Self-similar decay of the ion-induced gate-oxide field

Model and conventions

A gate oxide of thickness d and permittivity ε_ox fills the layer 0 < z < d. Above it lies the gate, an ideal conductor held at a fixed potential. Below it lies a semiconductor, treated as an insulating half-space of permittivity ε_s that carries a sheet of mobile holes at z = 0. Both dielectrics are isotropic, and the structure extends without limit along the interface. Units are SI and permittivities are absolute, so ε_ox is the relative permittivity of the oxide times ε₀.

The passage of an ion is represented by its outcome. At time t = 0 a hole charge Q > 0 is placed in the sheet around r = 0, where r is the distance from the strike along the interface. The electrons created with these holes are taken as already removed. The added charge per area, σ(r,t), has circular symmetry. It raises the potential of the sheet by V and adds a field E to the oxide, counted positive from the sheet toward the gate.

Three premises govern what follows.

P1. The holes move by drift alone, with a mobility μ that is independent of density and field.

P2. The holes are conserved: they do not recombine, become trapped or leave the sheet.

P3. The electrostatics is local: V = σ/C at each point, with a constant capacitance per area C.

In Problems 2 to 5 the charge starts at a point and the sheet is empty beforehand. Problems 6 to 8 extend the result to a deposit of finite size in a sheet that already holds holes, and Problem 9 applies it to an Al₂O₃ gate on diamond.

Problem 1. From sheet charge to oxide field

Find the potential produced by a ripple of charge σ = σ_k cos kx, where x runs along the interface and k > 0. Show that long ripples obey P3, and find C and E.

Solution. The added potential obeys Laplace's equation in both dielectrics. It vanishes at the gate and deep in the semiconductor, and on the sheet it equals V_k cos kx. These conditions give

V_k cos kx · sinh[k(d − z)]/sinh kd in the oxide,

V_k cos kx · exp(kz) in the semiconductor.

Stop and predict: as the wavelength grows, which dielectric takes the electric flux that leaves the holes?

The oxide takes it. The amplitude of its field tends to V_k/d, while the amplitude in the semiconductor, kV_k, tends to zero. Gauss's law equates σ to the sum of the upward and downward flux densities at z = 0, so

σ_k/V_k = ε_ox k coth kd + ε_s k = (ε_ox/d) [1 + (ε_s/ε_ox) kd + (kd)²/3 + …].   (1)

When both kd and (ε_s/ε_ox)kd are much smaller than 1, the ratio no longer depends on k. A superposition of such ripples then has a potential proportional to its charge density at each point. This is P3, with

C = ε_ox/d,   E = V/d = σ/ε_ox.   (2)

Finding the oxide field has thus been reduced to finding σ.

Problem 2. The equation of self-repulsion

Derive the equation that governs σ(r,t) in a sheet that was empty before the strike.

Solution. By P3 the lateral electric field is −∂V/∂r = −(1/C) ∂σ/∂r. It points outward wherever the density falls with radius. By P1 the holes move with the radial velocity

v = −(μ/C) ∂σ/∂r,

and the current per unit length of a circle around the strike is j = σv.

Stop and predict: if the density is doubled everywhere, by what factor does the current grow?

It grows by a factor of 4, because twice as many holes move in twice the field. Conservation of holes, P2, reads ∂σ/∂t = −(1/r) ∂(rj)/∂r. Inserting j gives

∂σ/∂t = (μ/C) (1/r) ∂/∂r (r σ ∂σ/∂r),   (3)

with the condition that at each time

∫ 2πr σ dr = Q,   (4)

the integral running over the whole sheet. Equation (3) has the form of a diffusion equation with the coefficient μσ/C = μV. This coefficient comes from the repulsion of the holes. It shrinks as the charge thins out, and it vanishes where the sheet is empty.

Problem 3. The exponents

A point deposit brings no length of its own. Look for a solution that keeps its shape while it widens and sinks,

σ = t^(−α) f(ξ),   ξ = r/t^β,

and find α and β.

Solution. Substitution in (4) gives Q = t^(2β − α) ∫ 2πξ f dξ. The charge is constant, so α = 2β: the height falls as fast as the covered area grows.

Stop and predict: a constant diffusion coefficient would give β = 1/2. Is β here larger or smaller?

It is smaller, because the coefficient μσ/C falls as the charge spreads. To find its value, count powers of t in (3) at fixed ξ. The left side carries t^(−α − 1). The right side contains two factors of σ and two radial derivatives, so it carries t^(−2α − 2β). The two agree at all times if α + 2β = 1. Together with α = 2β this gives

α = 1/2,   β = 1/4.

The radius grows as the fourth root of time, and the central density falls as the inverse square root.

Problem 4. The profile and its radius

Find f, fix its constant by the charge Q, and check that the solution starts from a point and loses no charge at its rim.

Solution. With the exponents of Problem 3, and a prime for d/dξ, equation (3) becomes

−f/2 − ξf′/4 = (μ/C) (1/ξ) (ξ f f′)′.

Stop and predict: after multiplication by ξ the right side is a derivative. Of what is the left side the derivative?

It is the derivative of −ξ²f/4. One integration therefore gives

ξ f [ξ/4 + (μ/C) f′] = constant.

For t > 0 there is no source at the centre, so f and f′ are finite there and the constant is zero. At each ξ, then, either f = 0 or f′ = −Cξ/(4μ). The second choice integrates to f = C(ξ₀² − ξ²)/(8μ), with a constant ξ₀. The density cannot be negative, so this parabola is joined to f = 0 at ξ = ξ₀. With R = ξ₀ t^(1/4),

σ = C (R² − r²)/(8μt) for r < R,   σ = 0 for r ≥ R.   (5)

The charge under the parabola is

Q = (πC/(4μt)) ∫ (R² − r²) r dr = πCR⁴/(16μt),

where r runs from 0 to R. Solving for the radius,

R⁴ = 16μQt/(πC).   (6)

As t → 0 the radius shrinks to zero while the charge remains Q, so the solution starts from a point deposit.

Stop and predict: the slope of σ jumps at the rim. Do the holes there move faster than the rim, slower, or with it?

They move with it. The slope of (5) gives the velocity v = r/(4t), which at r = R equals R/(4t). Differentiating (6) gives dR/dt = R/(4t) as well. The current σv falls continuously to zero at the rim, so joining the two pieces neither creates nor removes charge.

Problem 5. The peak oxide field

Find the largest added oxide field at time t. Then find how long it stays above a chosen level E₁, and the largest area of oxide that is above this level at one time.

Solution. The parabola (5) is highest at r = 0, where its value is σ_p = CR²/(8μt). Equation (6) gives R² = 4√(μQt/(πC)), and so

σ_p = (1/2) √(QC/(πμt)) = 2Q/(πR²).

The peak density is twice the mean density of the disc. By (2) the added peak field is

E_p(t) = (1/(2ε_ox)) √(QC/(πμt)),   (7)

and the field across the disc is E = E_p (1 − r²/R²). Equations (6) and (7) are the self-similar decay law. They hold under P1 to P3 for a point deposit in an empty sheet.

Stop and predict: does doubling Q double the field at a given time? What does doubling the oxide thickness do?

Doubling Q raises the field by a factor of √2, since the larger charge has also spread over √2 times the area. For the thickness, put C = ε_ox/d into (7):

E_p = (1/2) √(Q/(πμ ε_ox d t)).

Doubling d lowers the field by a factor of √2. The same charge density raises the potential further under the thicker oxide, and this drives the holes apart faster.

Setting E_p = E₁ in (7) gives the time spent above that level,

t₁ = QC/(4πμ ε_ox² E₁²).   (8)

For t < t₁ the field exceeds E₁ over the area πR²(1 − E₁/E_p). Write u = E₁/E_p = √(t/t₁) and use πR² = 2Q/(ε_ox E_p). The area becomes

(2Q/(ε_ox E₁)) u(1 − u).

It is largest at u = 1/2, that is at t = t₁/4, where it equals Q/(2ε_ox E₁). The mobility thus sets the duration of the stress but drops out of its largest extent.

Problem 6. A rule for comparing two spreading charges

Let the sheet hold a uniform hole charge per area σ₀ ≥ 0 before the strike, and let σ still denote the added part. Take a deposit whose density does not increase outward. Write an equation for the added charge inside a circle, and use it to bound the central density.

Solution. The uniform charge produces no lateral field, but it drifts in the field of the added charge. The current becomes

j = −(μ/C)(σ₀ + σ) ∂σ/∂r.

Label each circle by its area a = πr², and let M(a,t) be the added charge inside it. From here on a prime means ∂/∂a. Then σ = M′ and ∂σ/∂r = 2πr M″. The enclosed charge changes through the current across the circle, ∂M/∂t = −2πr j. Since (2πr)² = 4πa,

∂M/∂t = (4πμ/C) a (σ₀ + M′) M″,   (9)

with M = 0 at a = 0 and M → Q as a → ∞. By the maximum principle a density that starts non-negative and non-increasing outward stays so. Hence M″ ≤ 0, and the peak remains at the centre. Call the added oxide field there E_c(t).

Stop and predict: two solutions of (9) are drawn against a, one above the other. Can the lower curve push through the upper one?

Consider a point where they touch. Their slopes agree there, and the upper curve has the larger or equal M″. The factor multiplying M″ in (9) is the same for both and is non-negative, so the upper curve rises at least as fast as the lower one. This is the mechanism of the comparison principle for parabolic equations, which we use in the following form.

Take a trial function that is non-decreasing in a and has the same boundary values as M. If it starts at or above M and satisfies (9) with ≥ in place of =, it stays at or above M. If it starts at or below M and satisfies (9) with ≤, it stays at or below M.

All these functions vanish at a = 0, so their order is also the order of their slopes at a = 0. Those slopes are the central densities. An upper or lower trial function therefore gives an upper or lower bound on E_c.

Problem 7. A deposit of finite size

Take σ₀ = 0, and let the charge Q start inside a radius R₀ with any density that does not increase outward. Bound E_c(t).

Solution. The point solution of Problem 4 starts with the whole charge Q inside each circle, so it starts at or above M. It solves (9) with σ₀ = 0, and therefore E_c(t) ≤ E_p(t).

Stop and predict: which known solution starts below M?

A point solution that has already been spreading for long enough does. The initial M is concave and reaches Q no later than a = πR₀². It therefore lies at or above the smaller of Qa/(πR₀²) and Q. A point solution of age t₀ is concave too, and it lies at or below the smaller of σ_p(t₀)a and Q. The required order holds if σ_p(t₀) = Q/(πR₀²), which gives

t₀ = πCR₀⁴/(4μQ).   (10)

At time t this second solution has the age t + t₀, so

E_p(t + t₀) ≤ E_c(t) ≤ E_p(t).

The ratio of the two bounds is √(t/(t + t₀)), which tends to 1 for t ≫ t₀. The peak field forgets the size and shape of the deposit and approaches (7).

Problem 8. A strike into an accumulation layer

Keep the deposit of Problem 7 and let σ₀ > 0. Bound E_c(t) from both sides, and find the interval of time in which (7) describes it. Write E₀ = σ₀/ε_ox.

Solution. Stop and predict: do the holes already present hold the added field above E_p, or help to remove it?

They help to remove it, since they conduct without adding to the lateral field. To prove this, try the point solution in (9). It balances the equation without the term (4πμ/C)aσ₀M″. That term is negative or zero, so the point solution satisfies (9) with ≥, and E_c ≤ E_p still holds.

A second upper trial function comes from dropping M′ from the bracket in (9). The remaining linear equation is solved by

M = Q [1 − exp(−a/A)],   A = 4πμσ₀t/C,

as substitution shows. This function also starts from a point, and the dropped term (4πμ/C)aM′M″ is again negative or zero. Its central density is Q/A = σ_p²/σ₀, so E_c ≤ E_p²/E₀.

Stop and predict: a lower bound needs a trial charge that spreads at least as fast as the true one. How must the background vary in time if the scaling of Problem 3 is to survive?

It must fall as t^(−1/2), in step with σ. Let τ be the age of the trial solution, choose a final age T, and replace σ₀ by b = σ₀√(T/τ). Up to the age T we have b ≥ σ₀. A concave solution of the modified equation therefore satisfies (9) with ≤ during that interval.

With this background, M can be taken as a function of a/√τ, so that ∂M/∂τ = −aσ/(2τ). The modified equation reduces to

−σ/(2τ) = (4πμ/C)(b + σ) σ′,

or σ da = −(8πμτ/C)(b + σ) dσ. The density falls outward, so M is concave as required. Integrate from the centre, where the density has a value σ_L, to infinity, where it is zero:

Q = (8πμτ/C)(bσ_L + σ_L²/2).

Since σ_p² = QC/(4πμτ), this reads σ_L² + 2bσ_L = σ_p², and its positive root is

σ_L = √(σ_p² + b²) − b.

Because σ_L is smaller than σ_p, the argument of Problem 7 shows that the trial function at age t₀ lies at or below the initial M. Start it at that age and choose T = t + t₀, so that b = σ₀ at the time of interest. Dividing the densities by ε_ox and collecting the three bounds,

√(E_p(t + t₀)² + E₀²) − E₀ ≤ E_c(t) ≤ min[E_p(t), E_p(t)²/E₀].   (11)

The two upper bounds cross when E_p = E₀, at the time

t_x = QC/(4πμσ₀²).   (12)

Using E₀/E_p(t) = √(t/t_x), the lower bound and the first upper bound combine to

√(t/(t + t₀) + t/t_x) − √(t/t_x) ≤ E_c/E_p ≤ 1.   (13)

The left side tends to 1 when t₀ ≪ t ≪ t_x. This is the interval in which the self-similar law (7) gives the added peak field over an accumulation layer. When t is much larger than both t₀ and t_x, the bounds in (11) tend to E_p²/(2E₀) and E_p²/E₀. Both fall as 1/t, so the decay is then faster than that of (7).

Problem 9. An Al₂O₃ gate on diamond

A gate with d = 30 nm of Al₂O₃ lies on a p-type accumulation layer in diamond. Assume that the oxide is isotropic, with the relative permittivity 11.614 compiled for corundum along its c axis (Stokey 2021). For diamond use the compiled relative permittivity 5.7 (Ioffe Institute).

The remaining parameters are assumed: a hole mobility μ = 100 cm²/(V s), a hole density p₀ = 10¹² cm⁻² in the accumulation layer, and a charge Q = 1 pC deposited within R₀ = 2 µm, with a density that does not increase outward. The results are those of this model.

Find the interval in which (7) applies, follow the added field in time, and find when it falls below a reference level E₁ = 2 MV/cm.

Solution. Equation (2) gives C = 343 nF/cm². For a ripple on the scale of the deposit, k = 1/R₀, the full ratio (1) exceeds C by 0.74 %. Both terms of (1) increase with k, so the excess is smaller for longer ripples.

With q the elementary charge, the accumulation layer holds σ₀ = qp₀ = 160 nC/cm², and E₀ = 0.156 MV/cm. Equations (10) and (12) give

t₀ = 4.31 ps,   t_x = 10.6 ns.

Their ratio is t_x/t₀ = 2500, so the condition t₀ ≪ t ≪ t_x can be met.

Stop and predict: of the times 100 ps and 100 ns, at which will E_p lie close to both bounds on E_c?

It does so at 100 ps, which lies between t₀ and t_x, whereas 100 ns lies beyond t_x. In the table, R and E_p belong to the point solution, (6) and (7). The last two columns are the bounds (11) for the finite deposit in the accumulation layer. All fields are in MV/cm.

t | R in µm | E_p | lower bound on E_c | upper bound on E_c
30 ps | 4.59 | 2.93 | 2.59 | 2.93
100 ps | 6.21 | 1.61 | 1.42 | 1.61
1 ns | 11.0 | 0.508 | 0.374 | 0.508
10 ns | 19.6 | 0.161 | 0.0679 | 0.161
100 ns | 34.9 | 0.0508 | 0.00807 | 0.0166

By (13), the lower bound is 88 % of E_p in the first row and 89 % in the second. At both times the self-similar law gives the added peak field to within one eighth of E_p. In the last row the accumulation layer controls the decay, and E_p exceeds the upper bound by a factor of 3.1.

The bounds (11) confine E_c at all times, and the figure compares them with the self-similar law (7) for this gate, with Q = 1 pC, R₀ = 2 µm and μ = 100 cm²/(V s). The upper bound coincides with E_p up to t_x, and the lower bound runs close to it for t₀ ≪ t ≪ t_x. Well beyond t_x both bounds fall as 1/t and drop away from E_p, which continues as t^(−1/2).

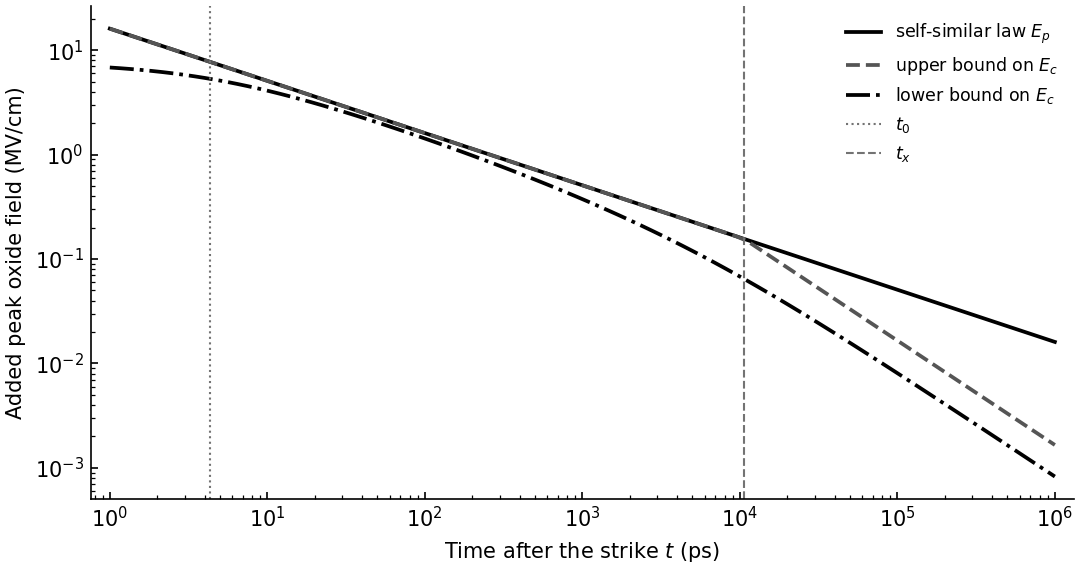

Stop and predict: is the time t₁ of (8) an early or a late estimate of the moment when E_c falls below E₁?

It is a late estimate, because E_c ≤ E_p. Its value is t₁ = 64.5 ps. For the early estimate, set the lower bound in (11) equal to E₁. This gives E_p(t + t₀)² = E₁(E₁ + 2E₀). Since E_p(t + t₀)² = E₁² t₁/(t + t₀), the solution is

t = t₁/(1 + 2E₀/E₁) − t₀ = 51.5 ps.

In this model the added peak field in the 30 nm oxide therefore falls below 2 MV/cm between 51.5 ps and 64.5 ps after the strike.